Response of the HCl cleaning rate at 750 °C when etching competes with recombination

The question

Between two deposition pulses I clean a model silicon surface in HCl at 750 °C and a partial pressure p = 1 Pa for t = 20 s. How does the silicon removal rate respond if I change one thing at a time: the pressure, the hydrogen desorption constant, the temperature, a separate supply of H or Cl, or the need for empty sites? For each change I first reason out the sign and size, then calculate.

Premises and rate law

All rates are per surface site. With an ideal gas at the wafer temperature T, HCl adsorbs at the rate

A = S p / [ns √(2π m kB T)],

where S is the sticking probability, ns the number of sites per area, m the molecular mass and kB Boltzmann's constant. Each adsorbed molecule gives one H and one Cl. I take the adsorbed layer as dilute, meaning that A does not depend on the coverages θH and θCl.

Hydrogen leaves as H₂ at the rate kH θH, chlorine leaves as SiCl₂ at kE θCl, and pairs recombine to HCl at kR θH θCl. The first two laws are first order by premise and count atoms, not molecules. Desorbed products do not return, and I take the coverages as stationary throughout the clean:

A = kH θH + kR θH θCl,
A = kE θCl + kR θH θCl.   (1)

Subtraction gives kH θH = kE θCl, a common rate that I call J. One Si atom leaves with every two Cl atoms, so the removal rate is E = J/2. Putting θH = J/kH and θCl = J/kE into (1) gives

J + J²/Λ = A,   Λ = kE kH/kR.   (2)

The positive root yields

E = (Λ/4) [√(1 + 4(A/Λ)) − 1].   (3)

For A ≪ Λ the linear term of (2) dominates and E tends to A/2. For A ≫ Λ recombination, which grows as J², takes most of the supply, and E approaches √(AΛ)/2, of order one half in A.

For reasoning I use the yield y, the fraction of adsorbed chlorine that leaves with silicon:

y = J/A = 2/[1 + √(1 + 4(A/Λ))].

By (2), J/Λ = (1 − y)/y. Differentiating (2) gives (1 + 2J/Λ) dJ = dA + (J/Λ)² dΛ, and therefore

d ln E = n d ln A + (1 − n) d ln Λ,   n = 1/(2 − y).   (4)

As A/Λ rises, y falls from 1 toward 0 and the order n falls from 1 toward 1/2.

The starting point

I use m = 36.46 amu and assume these model parameters: S = 0.001, ns = 7 × 10¹⁴ cm⁻², a silicon atom density nSi = 5 × 10²² cm⁻³, and, at 750 °C, kH = 1000 s⁻¹, kE = 50 s⁻¹ and kR = 10⁵ s⁻¹. All numerical results below belong to this model.

They give A = 1.95 s⁻¹ and Λ = 0.500 s⁻¹, so y = 0.394 and n = 0.623. The coverages are θH = 7.68 × 10⁻⁴ and θCl = 0.0154. The rate is E = 0.384 s⁻¹, and one clean removes a depth E t ns/nSi = 1.08 nm.

Compared with its two limits, A/2 and √(AΛ)/2, the full rate (3) is lower at every pressure, as the plot shows for 750 °C with S and Λ held fixed. Its slope on the logarithmic axes is the order n, which falls from 1 toward 1/2 around p = 0.257 Pa, where A = Λ and the limits cross. The starting point at 1 Pa lies on the recombination side of this bend, where neither limit is yet accurate.

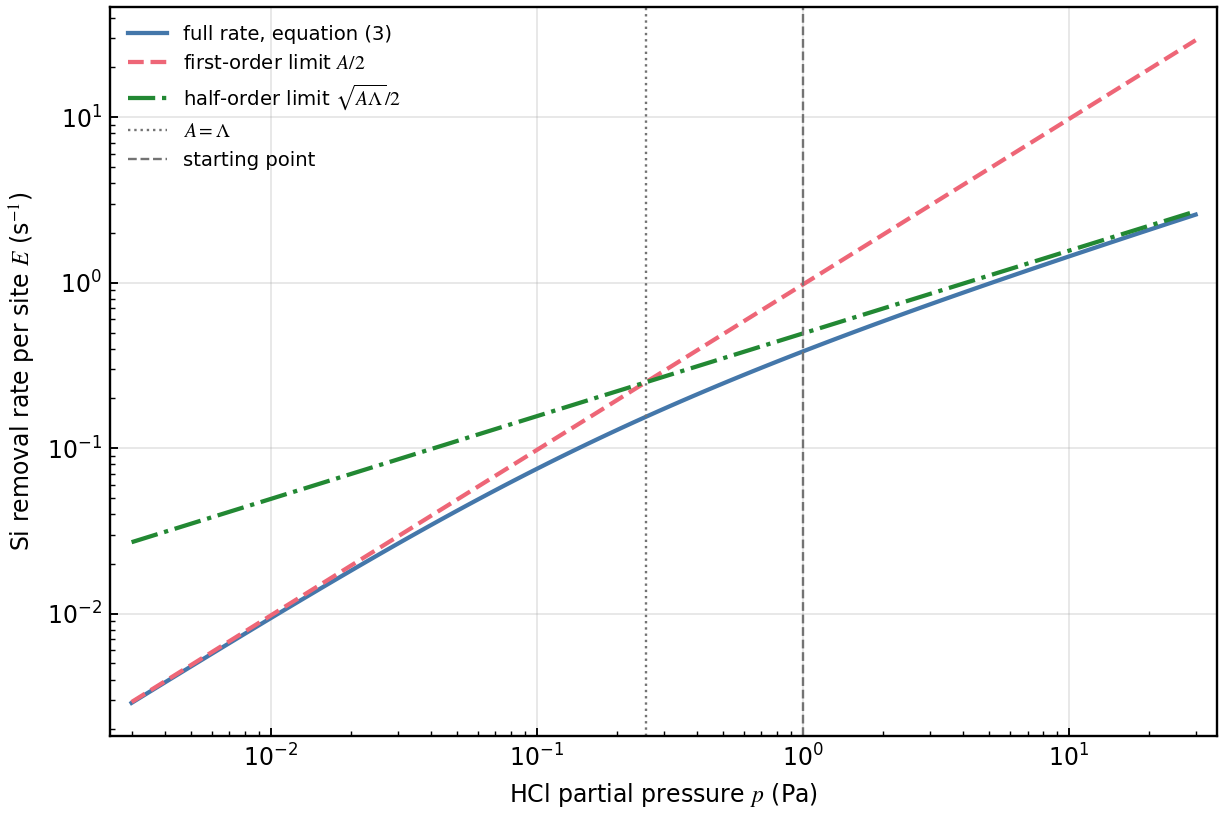

Change 1: four times the pressure

Reasoning. A is quadrupled and Λ is unchanged. Both coverages rise, so E rises, but recombination grows with their product and takes a larger share. Since n lies between 1/2 and 1, the gain lies between 2 and 4. Holding n at its starting value gives 4ⁿ = 2.37. This is an upper bound, because n falls along the way.

Calculation. Equation (3) gives a gain of 2.26, and the order drops to 0.563. If I also cut the time to a quarter, keeping the dose p t fixed, the depth falls from 1.08 nm to 0.609 nm. At fixed dose the depth is proportional to y, so a longer clean at lower pressure removes more.

Change 2: hydrogen desorbs twice as fast

Reasoning. H₂ carries no silicon, yet doubling kH should raise E. With less hydrogen on the surface, a chlorine atom is less likely to recombine before it leaves as SiCl₂. Here Λ doubles at fixed A, so (4) suggests a gain of 2¹⁻ⁿ = 1.30. This too is an upper bound, because 1 − n shrinks as Λ grows.

Calculation. Equation (3) gives a gain of 1.28. The chlorine coverage rises by that factor, while the hydrogen coverage is multiplied by 0.640. Doubling kE or halving kR gives the same E, since (3) contains the three constants through Λ.

Change 3: a wafer hotter by 25 K

I keep p and S fixed and assume Arrhenius laws with constant prefactors and barriers QH = 2.5 eV, QE = 2.8 eV and QR = 2.0 eV for kH, kE and kR. Then Λ has the activation energy Q = QE + QH − QR = 3.3 eV.

Reasoning. Heating raises Λ, which helps, and lowers A as 1/√T, which hinders. Inserting both in (4) and using 1 − n = n(1 − y), I get the apparent activation energy

Qapp = kB T² d ln E/dT = n [(1 − y) Q − kB T/2].   (5)

At the starting point Qapp = 1.22 eV, so the rate rises. For the new temperature T′ I estimate a gain of exp[(Qapp/kB)(1/T − 1/T′)] = 1.39. Heating raises y and so lowers Qapp, which puts the true gain below this estimate.

Calculation. Λ is multiplied by 2.44 and A by 0.988, and (3) gives a gain of 1.35.

The sign depends on the pressure. By (5), Qapp vanishes at 1 − y = kB T/(2Q). Equation (2) in the form A/Λ = (1 − y)/y² places this point at p = 0.00352 Pa. Below that pressure the loss of supply outweighs the gain in yield, and a small temperature rise slows the clean.

Change 4: a separate supply of H or of Cl

I add H atoms at a rate B or Cl atoms at a rate C, independent of coverage and with no new reaction channel. The left sides of (1) become A + B and A + C. I keep J = kE θCl = 2E, so subtraction now gives kH θH = J + B − C, and

J + J(J + B − C)/Λ = A + C.   (6)

Reasoning. Extra hydrogen diverts chlorine into HCl and should lower E. Extra chlorine feeds the etch and strips hydrogen, so it should raise E. Differentiating (6) at B = C = 0 gives (1 + 2J/Λ) dJ = dC + (J/Λ)(dC − dB), or

dJ = n dC − (1 − n) dB.

Because n > 1/2, an added Cl atom gains more than an added H atom costs. For B = A/4 the linear estimate of the rate ratio is 1 − (1 − n)/(4y) = 0.761. For C = A/4 it is 1 + n/(4y) = 1.39.

Calculation. The positive root of (6) gives

E = (1/4) [√((Λ + B − C)² + 4Λ(A + C)) − (Λ + B − C)].

The rate is multiplied by 0.794 with the added hydrogen and by 1.43 with the added chlorine.

Change 5: adsorption needs two empty sites

Finally I relax the dilute premise. For randomly placed adsorbates, the adsorption rate becomes A(1 − θH − θCl)².

Reasoning. To first order in the coverages, ln A changes by −2(θH + θCl). By (4), E should fall by the fraction 2n(θH + θCl), which is 2.01 percent.

Calculation. Equation (2) becomes

J + J²/Λ = A (1 − J/kH − J/kE)².

Its root with total coverage between 0 and 1 lowers E by 1.97 percent, less than a tenth of the fractional response to any of the preceding changes.